# How many passes does a g factor need?

In InSb, the spin splitting of the lowest Landau level depends on the level energies $E$ themselves, measured from the conduction edge. The valence states push each level up, and the push weakens as $E$ grows. One can start from $E=0$ and iterate. The model keeps eight bands and omits all remote ones.

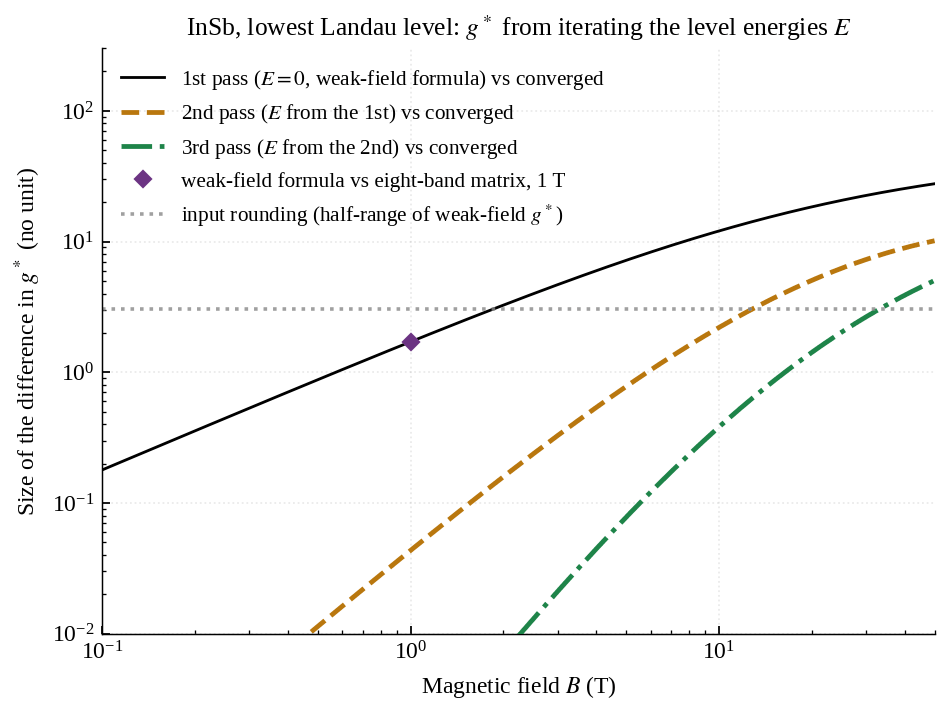

## Up to a few tesla

**1. When is the weak-field formula good enough?**

Follow the solid curve to the dotted line. They meet just below 2 T. At lower fields, neglecting $E$ costs less than the rounding of the input gap, spin-orbit splitting and Kane energy can cost. The dashed curve's crossing shows how far one correction extends that range. The dotted line is a weak-field yardstick for rounding only, and doesn't include the error from the missing bands.

**2. What does the diamond's position establish?**

The diamond compares the weak-field formula with the full eight-band matrix, which also contains the valence kinetic and Zeeman terms that the iteration drops. It sits on the solid curve, so at 1 T nearly all of the formula's error comes from setting $E=0$. The dropped terms shift $g^*$ by only about 0.02, too little to see here. Yet the third pass is already converged to better than 0.01 at this field: further passes would polish digits that the simplified equations don't get right.

## Towards 50 T

**3. Why does each pass gain so much at 1 T?**

The spin-down level dominates the error. It obeys

$$E=\mu_BB\,\frac{E_P}{E_g+E},$$

with Bohr magneton $\mu_B$, Kane energy $E_P=23$ eV and gap $E_g=0.24$ eV. For small $E$, an error in the energy returns after one pass multiplied by

$$\frac{\mu_BB\,E_P}{E_g^2}=\frac{5.788\times10^{-5}\times23}{0.24^2}\approx0.023.$$

Compare the solid and dashed curves above 1 T: the drop is indeed roughly fortyfold. Since this factor is proportional to $B$, each successive curve is steeper by one power of $B$ at low field.

**4. At 50 T that factor would be 1.2. Why don't the errors grow from pass to pass?**

At the right edge the three curves have drawn together but kept their order. The small-$E$ estimate has failed, because the level has climbed far enough to enlarge its own denominator. Solving the equation above at 50 T gives $E\approx0.165$ eV, more than half the gap. Near the solution, the factor is then

$$\frac{\mu_BB\,E_P}{(E_g+E)^2}=\frac{E}{E_g+E}\approx\frac{0.165}{0.405}\approx0.4.$$

This is close to the ratios between neighbouring curves at the edge. For positive $E$ it always stays below one, so the spin-down iteration still converges near its solution, only slowly. A correction that was negligible at 1 T now changes $g^*$ by several units.